# Free-energy decay in the energy-transport Poisson system

## Premises and conventions

I consider conduction electrons in a bounded, connected region $\Omega$ with outward normal $\boldsymbol\nu$. They have charge $-q$ with $q>0$, density $n$ and temperature $T_n$. The lattice is a reservoir at a uniform, constant temperature $T_L$. I write $\theta=k_BT_n$ and $\theta_L=k_BT_L$, and I count entropy in units of $k_B$.

The electrons obey Boltzmann statistics in one parabolic band whose edge lies at $-q\varphi$, where $\varphi$ is the electrostatic potential. Their kinetic-energy density, entropy density and chemical potential, the last measured from the band edge, are

$$w=\tfrac32 n\theta,\qquad s=n\left(\tfrac52-\ln\frac{n}{N_c}\right),\qquad \mu=\theta\ln\frac{n}{N_c},\tag{1}$$

with $N_c=C\theta^{3/2}$ and a constant $C$.

The density $N_D(\mathbf x)$ of ionised donors and the permittivity $\varepsilon>0$ are fixed in time. The model has no holes, no generation and no recombination. With the particle flux $\mathbf j$ and the kinetic-energy flux $\mathbf j_w$, the equations are

$$\partial_t n+\nabla\cdot\mathbf j=0,\qquad \partial_t w+\nabla\cdot\mathbf j_w=q\,\mathbf j\cdot\nabla\varphi-W,\tag{2}$$

$$-\nabla\cdot(\varepsilon\nabla\varphi)=q\,(N_D-n).\tag{3}$$

The force on an electron is $q\nabla\varphi$, so $q\,\mathbf j\cdot\nabla\varphi$ is the Joule power that the field gives to the electrons per volume. I count the energy relaxation $W$ as positive when energy passes from the electrons to the lattice, and I assume a constant relaxation time $\tau>0$:

$$W=\frac{3n}{2\tau}\,(\theta-\theta_L).\tag{4}$$

By an insulated device I mean one whose boundary passes no electrons, no electron energy and no electric flux:

$$\mathbf j\cdot\boldsymbol\nu=0,\qquad \mathbf j_w\cdot\boldsymbol\nu=0,\qquad \nabla\varphi\cdot\boldsymbol\nu=0.\tag{5}$$

Integrating (3) then requires overall neutrality, $\int(N_D-n)\,dV=0$. I impose it at the start, and (2) with (5) preserves it. I take as given a solution with $n>0$ and $\theta>0$ that is regular enough for $t>0$ to allow the divergence theorem and differentiation under the integral, and whose energy and entropy are continuous at $t=0$.

## Problem 1. Slope and curvature of the entropy

The balance laws (2) evolve $n$ and $w$. I want the first derivatives of $s$ in these variables and the sign of its curvature.

**Solution.** Putting $\theta=2w/(3n)$ into (1) gives

$$s=\tfrac52 n-n\ln\frac{n^{5/2}}{C\,(2w/3)^{3/2}}.$$

The derivative with respect to $w$ is $3n/(2w)$. In the derivative with respect to $n$, the $5/2$ of the first term cancels the $5/2$ that comes from differentiating the logarithm, and $-\ln(n/N_c)$ remains. Hence

$$\frac{\partial s}{\partial w}=\frac1\theta,\qquad \frac{\partial s}{\partial n}=-\frac{\mu}{\theta}.\tag{6}$$

Differentiating again, I find

$$s_{nn}=-\frac{5}{2n},\qquad s_{nw}=\frac{3}{2w},\qquad s_{ww}=-\frac{3n}{2w^2}.$$

The diagonal entries of this Hessian are negative, and its determinant is $(15-9)/(4w^2)=3/(2w^2)>0$. So $s$ is strictly concave for $n>0$, $w>0$.

## Problem 2. The energy of electrons and field

I define the carrier energy and the electrostatic energy by

$$K=\int_\Omega w\,dV,\qquad U=\int_\Omega\frac{\varepsilon}{2}\,|\nabla\varphi|^2\,dV,$$

and I want the rate of change of their sum.

**Solution.** Let $\delta n$ be a change of density with zero integral and $\delta\varphi$ the change of potential that goes with it. Because the doping is fixed, (3) gives $\nabla\cdot(\varepsilon\nabla\delta\varphi)=q\,\delta n$. I integrate by parts, and the boundary term vanishes by (5):

$$\int\varepsilon\nabla\varphi\cdot\nabla\delta\varphi\,dV=-q\int\varphi\,\delta n\,dV.\tag{7}$$

I apply this to the time derivatives, use the continuity equation and integrate by parts once more:

$$\frac{dU}{dt}=-q\int\varphi\,\partial_t n\,dV=q\int\varphi\,\nabla\cdot\mathbf j\,dV=-q\int\mathbf j\cdot\nabla\varphi\,dV.$$

The second equation of (2), integrated over the device, gives

$$\frac{dK}{dt}=q\int\mathbf j\cdot\nabla\varphi\,dV-\int W\,dV.$$

The Joule terms cancel in the sum:

$$\frac{d}{dt}(K+U)=-\int W\,dV.\tag{8}$$

By (4), $W$ is negative wherever the electrons are colder than the lattice. The energy $K+U$ can therefore rise as well as fall.

## Problem 3. The entropy balance and the Onsager matrix

I want to write $\partial_t s$ as a divergence plus a source, read off the forces that belong to the two fluxes, and close the system so that transport produces entropy.

**Solution.** The chain rule with (6) and (2) gives

$$\partial_t s=\frac1\theta\left(-\nabla\cdot\mathbf j_w+q\,\mathbf j\cdot\nabla\varphi-W\right)+\frac\mu\theta\,\nabla\cdot\mathbf j.$$

I move the factors $1/\theta$ and $\mu/\theta$ inside the divergences and collect what the product rule leaves over:

$$\partial_t s+\nabla\cdot\frac{\mathbf j_w-\mu\,\mathbf j}{\theta}=\sigma-\frac W\theta,\qquad \sigma=\mathbf j\cdot\mathbf X_1+\mathbf j_w\cdot\mathbf X_2.$$

The forces are

$$\mathbf X_1=-\nabla\frac\mu\theta+\frac{q\nabla\varphi}{\theta},\qquad \mathbf X_2=\nabla\frac1\theta.\tag{9}$$

My closure is the linear law

$$\mathbf j=L_{11}\mathbf X_1+L_{12}\mathbf X_2,\qquad \mathbf j_w=L_{21}\mathbf X_1+L_{22}\mathbf X_2,\tag{10}$$

with an Onsager matrix $L(n,\theta)$ that I require to be symmetric and positive definite. Then $\sigma=\sum_{a,c}L_{ac}\,\mathbf X_a\cdot\mathbf X_c$ is positive unless both forces vanish. The entropy flux has no normal component on the boundary, by (5), so the carrier entropy $S=\int s\,dV$ obeys

$$\frac{dS}{dt}=\int\sigma\,dV-\int\frac W\theta\,dV.\tag{11}$$

For the numerical work I choose a model matrix with an assumed constant mobility $b>0$:

$$L=L_{11}\begin{pmatrix}1&\tfrac52\theta\\ \tfrac52\theta&\tfrac{35}{4}\theta^2\end{pmatrix},\qquad L_{11}=\frac{b\,n\theta}{q}.\tag{12}$$

Its determinant is $\tfrac52\theta^2L_{11}^2$, and $L_{11}>0$, so it is positive definite. From (1) I have $\nabla(\mu/\theta)=\nabla n/n-\tfrac32\nabla\theta/\theta$, which turns (10) into

$$\mathbf j=b\,n\nabla\varphi-\frac bq\nabla(n\theta),\qquad \mathbf j_w=\tfrac52\theta\,\mathbf j-\tfrac52L_{11}\nabla\theta.$$

The particle flux consists of drift and a pressure-gradient term, and the energy flux of convected enthalpy and heat conduction. Completing the square in $\sigma$ gives

$$\sigma=\frac{|\mathbf j|^2}{L_{11}}+\frac52L_{11}\frac{|\nabla\theta|^2}{\theta^2}.$$

## Problem 4. The decay law

I define the free energy

$$F=K+U-\theta_LS,$$

which is carrier energy plus electrostatic energy minus $T_L$ times the carrier entropy $k_BS$. I want to show that it never increases, and to find out whether another constant could replace $\theta_L$.

**Solution.** I subtract $\theta_L$ times (11) from (8):

$$\frac{dF}{dt}=-\mathcal D,\qquad \mathcal D=\int\left[\theta_L\,\sigma+W\left(1-\frac{T_L}{T_n}\right)\right]dV.\tag{13}$$

The transport part of the dissipation $\mathcal D$ is nonnegative by Problem 3. With (4), energy relaxation contributes to $dF/dt$ the density

$$-W\left(1-\frac{T_L}{T_n}\right)=-\frac{3n}{2\tau}\,\frac{(\theta-\theta_L)^2}{\theta}\le0.\tag{14}$$

Both factors on the left change sign at $T_n=T_L$, so hot and cold electrons alike lower $F$. Hence

$$\frac{dF}{dt}\le0.$$

The premises I have used are the gas (1), fixed doping, no generation, the insulating boundary (5), a positive Onsager matrix and a lattice held at $T_L$. The argument does not need the particular matrix (12), and it holds for any $W$ that has the sign of $T_n-T_L$.

The lattice gains entropy at the rate $\int W\,dV/\theta_L$. Adding this to (11) gives $\mathcal D/\theta_L$, so the decay of $F$ is the growth of the joint entropy of electrons and lattice.

Now I replace $\theta_L$ in the definition of $F$ by a different positive constant $\theta_*$. The relaxation term becomes $-W(1-\theta_*/\theta)$, which is positive for every $\theta$ strictly between $\theta_L$ and $\theta_*$. A uniformly doped device with $n=N_D$ and such a uniform temperature has no forces and $\sigma=0$, so the altered functional rises. The weight of the entropy has to be the lattice temperature.

## Problem 5. What the free energy measures

I want the states with $\mathcal D=0$, and a form of $F$ that shows its distance from them.

**Solution.** If $\mathcal D=0$, both nonnegative parts of (13) vanish. Equation (14) gives $\theta=\theta_L$, and $\mathbf X_1=0$ then makes $\mu-q\varphi$ a constant $\zeta$. With $N_L=C\theta_L^{3/2}$, the equilibrium density is

$$n_e=N_L\exp\frac{\zeta+q\varphi_e}{\theta_L},\tag{15}$$

where $\varphi_e$ solves (3) and (5) with $n=n_e$. I denote the equilibrium values of the other quantities by the same index.

I introduce the function

$$g(y)=e^y-1-y,$$

which is strictly convex and has its minimum $g(0)=0$. Using $N_c=N_L(\theta/\theta_L)^{3/2}$, I split the carrier part of the free-energy density into a density term and a temperature term:

$$w-\theta_Ls=\theta_Ln\left(\ln\frac n{N_L}-1\right)+\tfrac32\theta_Ln\,g\!\left(\ln\frac\theta{\theta_L}\right).$$

The density term exceeds its equilibrium value by

$$\theta_Ln\,g\!\left(\ln\frac{n_e}n\right)+(n-n_e)\,\theta_L\ln\frac{n_e}{N_L}.$$

By (15), the last piece equals $(n-n_e)(\zeta+q\varphi_e)$. Its part with $\zeta$ integrates to zero, because both states hold the same number of electrons.

For the field energy I expand the square about $\varphi_e$ and apply (7) to the cross term:

$$U-U_e=\int\frac\varepsilon2|\nabla(\varphi-\varphi_e)|^2\,dV-q\int\varphi_e\,(n-n_e)\,dV.$$

The terms with $q\varphi_e$ cancel in the sum, and I am left with

$$F-F_e=\int\left[\theta_Ln\,g\!\left(\ln\frac{n_e}{n}\right)+\tfrac32\theta_Ln\,g\!\left(\ln\frac{\theta}{\theta_L}\right)+\frac\varepsilon2|\nabla(\varphi-\varphi_e)|^2\right]dV.\tag{16}$$

The three terms are nonnegative and measure the departures of density, temperature and field from equilibrium. Thus $F\ge F_e$, and by (13) the integral of each term stays at or below $F(0)-F_e$ at all later times. If there were two equilibria, (16) would put the free energy of each at or above that of the other. The difference would vanish and the densities would agree, so the equilibrium is unique up to a constant in $\varphi$.

## Problem 6. A discretisation that keeps the decay

I want a one-dimensional finite-volume scheme whose free energy does not increase, whatever the cell width and the time step. From here on $\varepsilon$ is uniform, and energies and entropies are per unit area.

**Solution.** I take cells $i$ of width $h$, with unknowns $n_i$ and $w_i$, and put the fluxes on the faces $i\pm\tfrac12$, abbreviated $\pm$. On an interior face I write $\Delta a=a_{i+1}-a_i$ and $\langle a\rangle=(a_i+a_{i+1})/2$. On the two end faces I set $j=j_w=\Delta\varphi=0$. I give half of the Joule power of each face to each adjacent cell:

$$\begin{aligned}h\,\dot n_i&=j_--j_+,\\ h\,\dot w_i&=j_{w,-}-j_{w,+}+\frac q2\left[(j\Delta\varphi)_-+(j\Delta\varphi)_+\right]-hW_i,\\ \frac\varepsilon h\left(\Delta\varphi_--\Delta\varphi_+\right)&=qh\,(N_{D,i}-n_i).\end{aligned}\tag{17}$$

The discrete free energy is

$$F_h=h\sum_i(w_i-\theta_Ls_i)+\sum_{\text{faces}}\frac{\varepsilon(\Delta\varphi)^2}{2h}.$$

Integration by parts is replaced by the identity $\sum_ia_i(j_--j_+)=\sum_{\text{faces}}j\,\Delta a$. Repeating Problem 2 with it, I find that the field energy changes at the rate $-q\sum j\Delta\varphi$, which cancels the summed Joule power. Repeating Problem 3, I find

$$h\sum_i\dot s_i=\sum_{\text{faces}}\left[j_w\,\Delta\frac1\theta-j\,\Delta\frac\mu\theta+q\,j\,\Delta\varphi\left\langle\frac1\theta\right\rangle\right]-h\sum_i\frac{W_i}{\theta_i}.$$

The mean of $1/\theta$ appears because each half of the Joule power is divided by the temperature of the cell that receives it. I therefore define the face forces by

$$X_1=\frac1h\left[-\Delta\frac\mu\theta+q\,\Delta\varphi\left\langle\frac1\theta\right\rangle\right],\qquad X_2=\frac1h\,\Delta\frac1\theta.\tag{18}$$

I compute the fluxes from (10), with $L$ evaluated at $\langle n\rangle$ and $\langle\theta\rangle$. This matrix is positive definite, so $dF_h/dt=-\mathcal D_h$ with

$$\mathcal D_h=\theta_Lh\sum_{\text{faces}}(jX_1+j_wX_2)+h\sum_iW_i\left(1-\frac{\theta_L}{\theta_i}\right)\ge0.\tag{19}$$

The choice of mean enters this proof through the difference

$$\left\langle\frac1\theta\right\rangle-\frac1{\langle\theta\rangle}=\frac{(\Delta\theta)^2}{4\theta_i\theta_{i+1}\langle\theta\rangle}.$$

If I built $X_1$ with $1/\langle\theta\rangle$, each face would add to $dF_h/dt$ this difference times $-\theta_Lq\,j\Delta\varphi$. That extra term is positive wherever electrons move against the electric force between cells of unequal temperature.

For the time stepping I collect all $n_i$ and $w_i$ in a vector $z$ and use the backward Euler rule $z^{k+1}-z^k=\Delta t\,\dot z(z^{k+1})$, with the potential also taken at the new time. On neutral states with positive entries, $F_h$ is convex in $z$: the carrier energy is linear, $-s$ is convex by Problem 1, and the field energy is a nonnegative quadratic form in $N_D-n$. A convex function lies above its tangent plane, so

$$F_h(z^k)\ge F_h(z^{k+1})+\nabla_zF_h(z^{k+1})\cdot(z^k-z^{k+1}).$$

The last term equals $-\Delta t$ times the rate $dF_h/dt$ at the new state. Therefore

$$F_h(z^k)-F_h(z^{k+1})\ge\Delta t\,\mathcal D_h(z^{k+1})\ge0.\tag{20}$$

This holds for every $h$ and every $\Delta t>0$ for which the step has a solution with positive densities and temperatures.

## Problem 7. An n⁺/n silicon junction on two cells

I take an insulated junction with donor densities $N_1$ = 10¹⁸ cm⁻³ and $N_2$ = 10¹⁶ cm⁻³ at $T_L$ = 300 K. The relative permittivity of silicon is 11.7 (compiled value for that temperature, Ioffe Institute). I assume a mobility $b$ = 200 cm²/(V s) in (12) and a relaxation time $\tau$ = 0.3 ps in (4), so the rates below belong to this model.

Each side is one cell of width $h$ = 10 nm. I consider a state in which a density $\delta$ = 10¹⁷ cm⁻³ has moved from cell 1 to cell 2, and the electron temperatures are $T_1$ = 280 K and $T_2$ = 340 K. I want the rates of change of the energy and of the free energy, and a check of (20) for a step of 0.01 ps that ends in this state.

**Solution.** The densities are $n_1=N_1-\delta$ and $n_2=N_2+\delta$. The last line of (17) gives $\Delta\varphi=-qh^2\delta/\varepsilon$, which is −15.5 mV. In (18) I need

$$-\Delta\frac\mu\theta=\ln\frac{n_1}{n_2}+\frac32\ln\frac{T_2}{T_1},$$

from which $C$ has dropped out. In $F_h$ the constant $C$ multiplies the conserved electron number, so it does not affect differences of $F_h$ either.

Equations (10), (12) and (18) give a particle flux $j$ = 3.56 × 10²⁴ cm⁻² s⁻¹ and an energy flux $j_w$ = 3.25 × 10⁴ W/cm². With $j>0$ and $\Delta\varphi<0$, the electrons flow into the lightly doped cell against the electric force.

From (4), $hW_1$ = −1240 W/cm² and $hW_2$ = 304 W/cm². The cold cell takes more heat from the lattice than the hot cell returns, so $K+U$ rises, at 939 W/cm². The contributions to $dF_h/dt$ follow from (19):

| Contribution | Value in W/cm² |
|---|---|
| Transport, $-\theta_Lh\,(jX_1+j_wX_2)$ | −2.055 × 10⁴ |
| Relaxation in the cold cell, $-hW_1(1-T_L/T_1)$ | −88.8 |
| Relaxation in the hot cell, $-hW_2(1-T_L/T_2)$ | −35.7 |
| Sum, $-\mathcal D_h$ | −2.067 × 10⁴ |

All three contributions are negative, although $W_1$ and $W_2$ have opposite signs. Differentiating $F_h$ directly along (17), without using (19), I get −2.067 × 10⁴ W/cm², in agreement with the sum.

The rate of change of $K+U$ reverses its sign as cell 2 gets hotter, at $T_2$ = 376 K, while $dF_h/dt$ and its transport and relaxation parts all stay negative. For the plot I vary $T_2$ at fixed $T_1$ = 280 K and $T_L$ = 300 K, and I double the transferred density to 2.0 × 10¹⁷ cm⁻³. Drift then nearly balances the pressure gradient, so the rates fit on one scale.

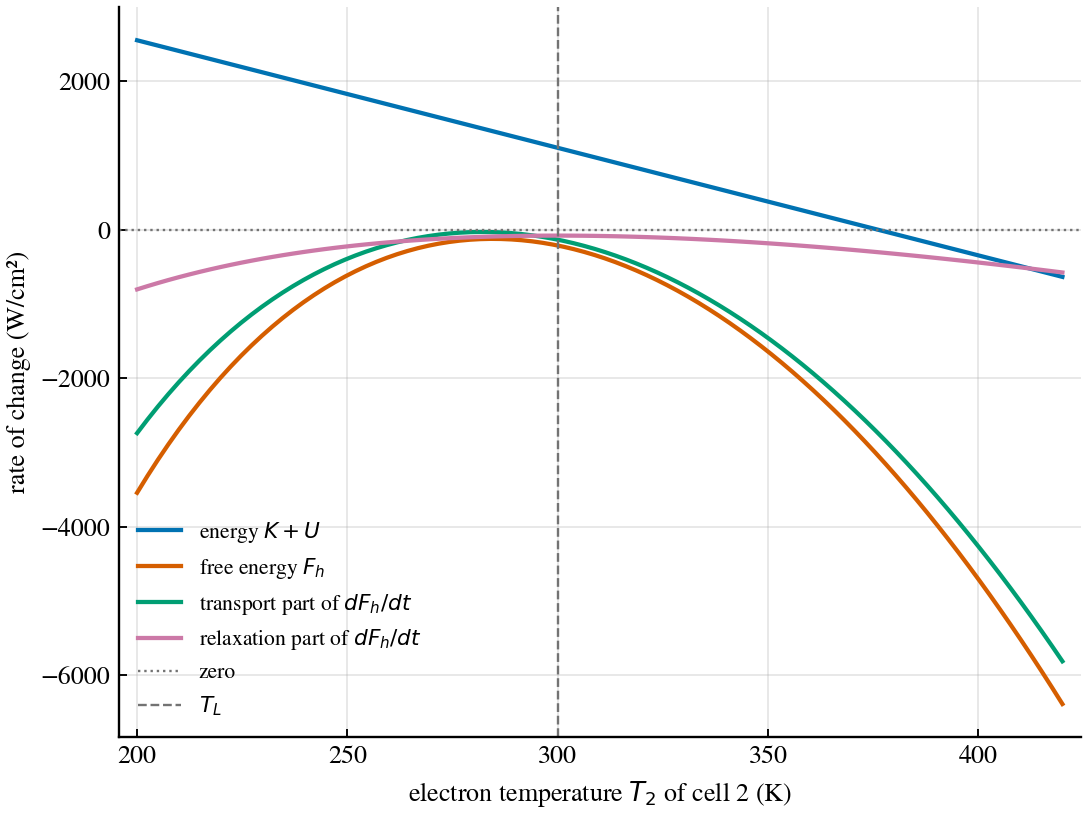

The state from which one backward Euler step leads to the given one is $z^k=z^{k+1}-\Delta t\,\dot z(z^{k+1})$. It has $n_2$ = 7.44 × 10¹⁶ cm⁻³ and temperatures of 288 K and 323 K. Over the step $F_h$ falls by 2.55 × 10⁻¹⁰ J/cm². This exceeds $\Delta t\,\mathcal D_h$ = 2.07 × 10⁻¹⁰ J/cm², as (20) requires.

## Problem 8. The whole relaxation of the junction

I return to the continuum equations for the same junction, with $N_D=N_1$ for $x<0$ and $N_D=N_2$ for $x>0$. It starts from $n=N_D$ and $T_n=T_L$, hence with no field. I take as a premise that $K$, $U$ and $S$ tend to their equilibrium values. I want (a) the net heat exchanged with the lattice, (b) the free energy released when both ends are moved to infinity, and (c) a bound that holds for sides of any length.

**Solution.** (a) The first and the last state hold the same number of electrons at the same temperature, so they have the same $K$. Integrating (8) over time gives

$$\int_0^\infty\!\!\int W\,dx\,dt=-U_e.$$

The energy $U_e$ is positive: a uniform $\varphi_e$ would make $n_e$ uniform by (15), and a uniform density cannot cancel the doping step in (3). So the lattice supplies the energy of the built-in field. By (4), the electrons must be colder than the lattice somewhere during the relaxation.

(b) On side $m=1,2$, I put $y=\ln(n_e/N_m)$ and define the Debye length by $\lambda_m^2=\varepsilon\theta_L/(q^2N_m)$. By (15), $y'=q\varphi_e'/\theta_L$, and (3) becomes $\lambda_m^2y''=e^y-1$. I multiply by $y'$ and integrate from the far end, where $y$ and $y'$ vanish:

$$\tfrac12\lambda_m^2\,y'^2=g(y),\qquad\text{that is,}\qquad\frac\varepsilon2\,\varphi_e'^2=\theta_LN_m\,g(y).\tag{21}$$

Let $y_1$ and $y_2$ be the values on the two sides of $x=0$, and let $R=N_1/N_2$. Continuity of the potential, and hence of $n_e$, gives $y_2=y_1+\ln R$. Continuity of the field gives $N_1g(y_1)=N_2g(y_2)$. The exponentials cancel in this equation, leaving $N_1(1+y_1)=N_2(1+y_2)$, so

$$y_1=-1+\frac{\ln R}{R-1},\qquad y_2=-1+\frac{R\ln R}{R-1}.$$

On the left, $y$ falls from $0$ to $y_1$; on the right it falls from $y_2$ to $0$. With $dx=\lambda_m|dy|/\sqrt{2g}$, the equilibrium field energy of the infinitely long junction is

$$U_\infty=\theta_L\left[N_1\lambda_1\int_{y_1}^0\sqrt{\frac{g(y)}2}\,dy+N_2\lambda_2\int_0^{y_2}\sqrt{\frac{g(y)}2}\,dy\right].\tag{22}$$

Now I evaluate (16) in the initial state. The temperature term is zero. The field term is $U_\infty$, because the initial field vanishes. The density term has the integrand $\theta_LN_mg(y)$, which by (21) equals the equilibrium field-energy density, so it contributes a second $U_\infty$. Together with (13) and the definition of $F$, this gives

$$\int_0^\infty\mathcal D\,dt=F(0)-F_e=2U_\infty,\qquad \theta_L\left[S_e-S(0)\right]=3U_\infty.\tag{23}$$

The electrons gain the entropy $3U_\infty/T_L$, the lattice loses $U_\infty/T_L$, and the remaining $2U_\infty/T_L$ is produced by transport and energy relaxation. Neither the Onsager matrix nor $\tau$ enters these totals. For the Boltzmann gas (1) with the doping, temperature and permittivity of Problem 7, I obtain:

| Quantity | Value |
|---|---|
| Debye lengths $\lambda_1$ and $\lambda_2$ | 4.09 nm and 40.9 nm |
| $y_1$ and $y_2$ | −0.953 and 3.65 |
| Built-in voltage $(\theta_L/q)\ln R$ | 119 mV |
| Field strength at the junction, $\theta_L\sqrt{2g(y_1)}/(q\lambda_1)$ | 5.21 × 10⁴ V/cm |
| Electrons transferred, $N_1\lambda_1\sqrt{2g(y_1)}$ | 3.37 × 10¹¹ cm⁻² |
| Field energy and heat drawn from the lattice, $U_\infty$ | 1.30 × 10⁻⁹ J/cm² |
| $T_L$ times the gain in carrier entropy, $3U_\infty$ | 3.91 × 10⁻⁹ J/cm² |
| Free energy released, $2U_\infty$ | 2.61 × 10⁻⁹ J/cm² |

(c) For a device of finite length I consider the functional

$$J[\psi]=\int\left[\theta_LN_D\,g\!\left(\psi-\ln\frac{N_D}{N_1}\right)+\frac{\varepsilon\theta_L^2}{2q^2}\,\psi'^2\right]dx.$$

It is convex. Its Euler–Lagrange equation is $(\varepsilon\theta_L/q^2)\,\psi''=N_1e^\psi-N_D$, with $\psi'=0$ at the ends, which is the equilibrium problem for $n_e=N_1e^\psi$. The equilibrium therefore minimises $J$, and comparison with (16) shows that the minimum is $F(0)-F_e$.

As a trial function I take the profile of the infinite junction, cut off at the ends of the device. Its integrand is nonnegative and integrates to $2U_\infty$ over the whole line, so the minimum cannot exceed $2U_\infty$. With the decay law (13), I conclude that for sides of any length and at every time

$$0\le F(t)-F_e\le F(0)-F_e\le2U_\infty.\tag{24}$$

The temperature term of (16) obeys the same upper bound. Wherever $T_n\ge2T_L$, I have $g(\ln(\theta/\theta_L))\ge1-\ln2$. The number of electrons per unit area in such regions is thus at most

$$\frac{4U_\infty}{3\theta_L\,(1-\ln2)},$$

which is 1.37 × 10¹² cm⁻² for this model junction, at any moment of the relaxation and for any positive Onsager matrix and relaxation time.